\section*{Why does depleting a wafer from both faces take a quarter of the voltage, and not half?}

\textbf{Question.} I am reading about pn-CCDs. The sensor is an n-type wafer with p$^+$ junctions on both faces, and the contact to the n-type bulk is a small anode off to one side. This ``sideward depletion'' is said to empty the wafer at a quarter of the voltage that an ordinary diode of the same thickness needs. With two junctions sharing the work I would have guessed a half. Where does the four come from? How can a small contact deplete a large wafer? And how can there be a channel in the middle if the wafer is empty? Numbers for a wafer $280\,\mu\mathrm{m}$ thick with a resistivity of $5000\,\Omega\,\mathrm{cm}$ would help.

\bigskip

\textbf{Answer.} Each junction has to deplete half the thickness, and the potential drop across a depletion layer grows as the square of its width. The channel is a minimum of the electron's potential energy, produced by the donors that stay behind when the electrons have left. Both statements follow from Poisson's equation.

\subsection*{Premises and conventions}

We use SI units. The elementary charge is $q>0$, the electrostatic potential is $\phi$, and the potential energy of an electron is $W=-q\phi$.

\begin{enumerate}
\item The wafer fills $0<z<d$. It has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and a uniform density $N$ of fully ionised donors.
\item Face 1 ($z=0$) and face 2 ($z=d$) carry abrupt p$^+$ layers. These are treated as equipotentials of zero thickness, so the whole junction drop lies in the n-type material.
\item We use the depletion approximation: a region is either neutral and free of field, or empty of mobile carriers, with charge density $qN$. The state is static, with no generation current and no flow of holes from one face to the other.
\item Whatever neutral material remains is connected to the ohmic anode. We set $\phi=0$ in neutral material so connected.
\item We look at a part of the wafer far from the anode and the edges, where $\phi$ is taken to depend on $z$ alone. Step 5 gives the length with which ``far'' is to be compared.
\end{enumerate}

Let $U_i\ge0$ be the reverse bias applied between the anode and face $i$, and let $V_{\mathrm{bi}}$ be the built-in potential of either junction. The total drops $V_i$ then fix the boundary values:
\begin{equation}
V_i=U_i+V_{\mathrm{bi}},\qquad \phi(0)=-V_1,\qquad \phi(d)=-V_2 .
\label{eq:bc}
\end{equation}
In depleted material Poisson's equation reads
\begin{equation}
\frac{d^2\phi}{dz^2}=-\frac{qN}{\varepsilon}.
\label{eq:poisson}
\end{equation}

\subsection*{Step 1: one junction}

Let the layer $0<z<w$ be depleted, with neutral material beyond it. There is no sheet of charge at $z=w$, so the potential and its slope are continuous there: $\phi(w)=0$ and $\phi'(w)=0$. Integrating \eqref{eq:poisson} twice from this edge gives
\begin{equation}
\phi'(z)=\frac{qN}{\varepsilon}(w-z),\qquad
\phi(z)=-\frac{qN}{2\varepsilon}(w-z)^2 .
\label{eq:layer}
\end{equation}
Setting $\phi(0)=-V$ relates the width to the drop:
\begin{equation}
V=\frac{qNw^2}{2\varepsilon},\qquad
w(V)=\sqrt{\frac{2\varepsilon V}{qN}} .
\label{eq:width}
\end{equation}
An ordinary diode has one junction, with an ohmic contact covering the opposite face. It is fully depleted when $w=d$, which takes the single-sided drop
\begin{equation}
V_{\mathrm{s}}=\frac{qNd^2}{2\varepsilon}.
\label{eq:single}
\end{equation}

\subsection*{Step 2: two junctions and a small anode}

With junctions on both faces, depletion layers of widths $w_1$ and $w_2$ enclose a neutral layer of thickness $d-w_1-w_2$. This layer conducts, and it touches the anode. In the static state it carries no current, so it is at the anode's potential along its whole length, whatever the area of the contact. When the bias is raised, the electrons displaced from the growing depletion layers leave sideways through it. This is how a small contact serves a large wafer.

Because the neutral layer is free of field, each depletion layer has the inner boundary conditions of Step 1. Hence $w_1=w(V_1)$ and $w_2=w(V_2)$, independently of each other. By \eqref{eq:width} and \eqref{eq:single}, $w_i=d\sqrt{V_i/V_{\mathrm{s}}}$. The neutral layer vanishes when $w_1+w_2=d$, that is, when
\begin{equation}
\sqrt{V_1}+\sqrt{V_2}=\sqrt{V_{\mathrm{s}}} .
\label{eq:threshold}
\end{equation}
For equal drops, $V_1=V_2=V_{\mathrm{sw}}$, this says $2\sqrt{V_{\mathrm{sw}}}=\sqrt{V_{\mathrm{s}}}$, and therefore
\begin{equation}
\boxed{\,V_{\mathrm{sw}}=\frac{qNd^2}{8\varepsilon}=\frac{V_{\mathrm{s}}}{4}\,}
\label{eq:result}
\end{equation}
The factor of four refers to the total drops. The bias to be applied is $V_{\mathrm{sw}}-V_{\mathrm{bi}}$, against $V_{\mathrm{s}}-V_{\mathrm{bi}}$ for the diode. We take $V_{\mathrm{sw}}>V_{\mathrm{bi}}$, so that the wafer is not already depleted at zero bias.

Your guess of a half accounts for one of two factors. Each face now balances half of the donor charge, so by \eqref{eq:layer} the field at the face falls from $qNd/\varepsilon$ to $qNd/(2\varepsilon)$. That field also falls to zero over half the distance. The drop is the area of the triangle of field against depth, and both its height and its base have been halved.

No other division of the work does better. At threshold put $u=w_1/d$, so that $V_1=u^2V_{\mathrm{s}}$ and $V_2=(1-u)^2V_{\mathrm{s}}$. One of $u$ and $1-u$ is at least $1/2$, so the larger drop is at least $V_{\mathrm{s}}/4$, with equality at $u=1/2$.

\subsection*{Step 3: the potential in the empty wafer}

Once the neutral layer is gone, \eqref{eq:poisson} holds across the whole thickness. Its solution with the boundary values \eqref{eq:bc} is
\begin{equation}
\phi(z)=-V_1+(V_1-V_2)\frac{z}{d}+\frac{qN}{2\varepsilon}\,z(d-z).
\label{eq:full}
\end{equation}
The slope, $(V_1-V_2)/d+qN(d-2z)/(2\varepsilon)$, vanishes at
\begin{equation}
z_0=\frac d2\left(1+\frac{V_1-V_2}{V_{\mathrm{s}}}\right).
\label{eq:z0}
\end{equation}
This plane lies inside the wafer when $|V_1-V_2|<V_{\mathrm{s}}$, which we take to hold from here on. Completing the square, with $\phi_0=\phi(z_0)$, gives the electron's potential energy:
\begin{equation}
W(z)=-q\phi_0+\frac{q^2N}{2\varepsilon}(z-z_0)^2 .
\label{eq:well}
\end{equation}
This parabolic well is the channel. It is a channel for electrons, the majority carriers, and in the depleted state it is empty. Its curvature is set by the doping and the permittivity, and its position by the difference of the two biases. A hole has potential energy $-W$, which has a maximum at $z_0$, so holes are driven to the faces.

Evaluating \eqref{eq:well} at the two faces gives
\begin{equation}
V_1+\phi_0=V_{\mathrm{s}}\left(\frac{z_0}{d}\right)^2,\qquad
V_2+\phi_0=V_{\mathrm{s}}\left(1-\frac{z_0}{d}\right)^2 .
\label{eq:barriers}
\end{equation}
Taking square roots and adding, we find $\sqrt{V_1+\phi_0}+\sqrt{V_2+\phi_0}=\sqrt{V_{\mathrm{s}}}$. The left side increases with $\phi_0$. Comparison with \eqref{eq:threshold} therefore shows that $\phi_0=0$ at threshold, where the solution joins that of Step 2, and that $\phi_0<0$ beyond it. Beyond threshold the bottom of the well lies above the energy of an electron in the neutral material at the anode, consistent with the channel staying empty.

For equal drops $V_1=V_2=V\ge V_{\mathrm{sw}}$, equations \eqref{eq:z0} and \eqref{eq:barriers} reduce to
\begin{equation}
z_0=\frac d2,\qquad \phi_0=V_{\mathrm{sw}}-V,\qquad W(0)-W(z_0)=qV_{\mathrm{sw}} .
\label{eq:symmetric}
\end{equation}
The channel lies at mid-depth. Raising both biases further shifts the whole parabola and changes neither its depth nor the field, since there are no more donors to uncover.

The depth $z$ runs from face to face in the figure, which shows $W(z)$ for three equal drops $V$ and for the ordinary diode at full depletion, all for your wafer with $d=280\,\mu\mathrm{m}$ and, from the model values assumed below, $V_{\mathrm{s}}=52.7\,\mathrm{V}$. At $V=V_{\mathrm{sw}}/4$ a flat neutral layer remains in the middle, at $V_{\mathrm{sw}}$ it has shrunk to the bottom of a parabola, and at $2V_{\mathrm{sw}}$ that parabola is simply lifted. The diode's parabola has the same curvature but climbs over the whole thickness instead of half of it, so it reaches $52.7\,\mathrm{eV}$ at the junction, four times the $13.2\,\mathrm{eV}$ of the sideward case at threshold.

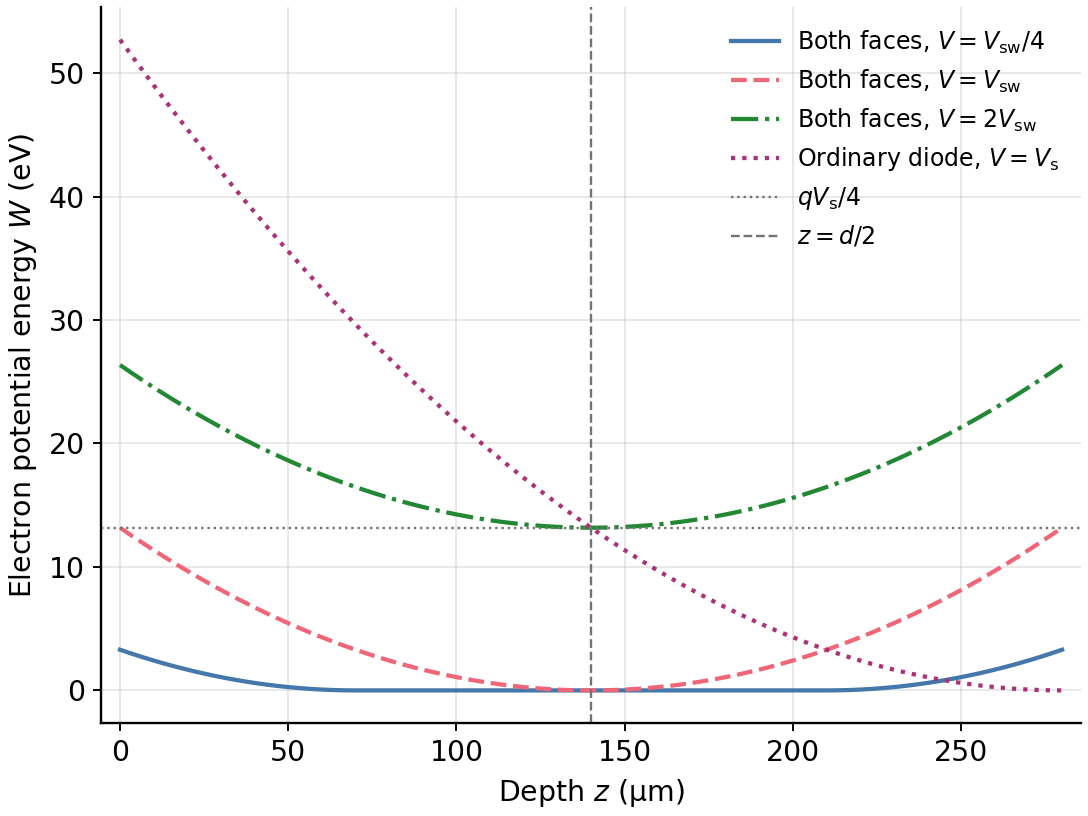

\subsection*{Step 4: signal electrons in the channel}

Now add electrons, treated as test charges that leave $\phi$ unchanged, with a constant mobility $\mu$. Their drift velocity is $\mu\phi'$, so \eqref{eq:well} gives
\begin{equation}
\frac{dz}{dt}=-\frac{z-z_0}{\tau},\qquad \tau=\frac{\varepsilon}{q\mu N}.
\label{eq:drift}
\end{equation}
The distance from the channel decays as $e^{-t/\tau}$ from any starting depth. If the electrons are nondegenerate and reach thermal equilibrium across the thickness at temperature $T$, their density follows the Boltzmann factor $e^{-W/k_BT}$. Within the wafer this is a Gaussian:
\begin{equation}
n(z)\propto\exp\left[-\frac{(z-z_0)^2}{2\sigma^2}\right],\qquad
\sigma=\sqrt{\frac{\varepsilon k_BT}{q^2N}} .
\label{eq:sigma}
\end{equation}

\subsection*{Step 5: how far the anode's influence reaches}

Take the anode to be a narrow strip along $y$, located at $x<0$. Let the wafer be fully depleted for $x\ge0$, with both faces equipotential there. The difference $\psi(x,z)$ between the potential and the one-dimensional solution \eqref{eq:full} obeys Laplace's equation, because both have the same charge density, and it vanishes on both faces. Separation of variables gives the solution that stays bounded at large $x$:
\begin{equation}
\psi(x,z)=\sum_{m=1}^{\infty}c_m\sin\left(\frac{m\pi z}{d}\right)e^{-m\pi x/d},
\label{eq:modes}
\end{equation}
where the $c_m$ are the Fourier sine coefficients of $\psi(0,z)$. The slowest term decays over the length $d/\pi$, so ``far'' in premise 5 means $x\gg d/\pi$ for the depleted wafer. The anode's lateral field dies away with the same exponentials. To drift stored electrons along the channel at such distances, the face potentials must be made to vary with $x$.

\subsection*{Numbers for your wafer}

Take $d=280\,\mu\mathrm{m}$, resistivity $\rho=5000\,\Omega\,\mathrm{cm}$ and $T=300\,\mathrm{K}$. For a silicon-like model wafer, assume $\varepsilon_r=12$, $\mu=1400\,\mathrm{cm^2/(V\,s)}$ and $V_{\mathrm{bi}}=0.6\,\mathrm{V}$; the results below belong to this model. With the conduction of the undepleted wafer ascribed to its electrons, $\rho=1/(q\mu N)$, so
\begin{equation}
N=\frac{1}{q\mu\rho}=8.92 \times 10^{11}\,\mathrm{cm^{-3}} .
\end{equation}
Equations \eqref{eq:single} and \eqref{eq:result} then give
\begin{equation}
V_{\mathrm{s}}=\frac{d^2}{2\varepsilon\mu\rho}=52.7\,\mathrm{V},\qquad
V_{\mathrm{sw}}=\frac{d^2}{8\varepsilon\mu\rho}=13.2\,\mathrm{V}.
\end{equation}
The applied reverse bias is $52.1\,\mathrm{V}$ for the ordinary diode and $12.6\,\mathrm{V}$ on each face for sideward depletion. At threshold the field at the junction is $3760\,\mathrm{V/cm}$ in the first case and $1880\,\mathrm{V/cm}$ in the second. The anode's influence decays over $d/\pi=89.1\,\mu\mathrm{m}$.

With equal biases the channel lies $140\,\mu\mathrm{m}$ below either face and is $13.2\,\mathrm{eV}$ deep. Signal electrons drift into it with the time constant $\tau=\varepsilon\rho=5.31\,\mathrm{ns}$ and settle into a sheet of root-mean-square width $\sigma=4.38\,\mu\mathrm{m}$.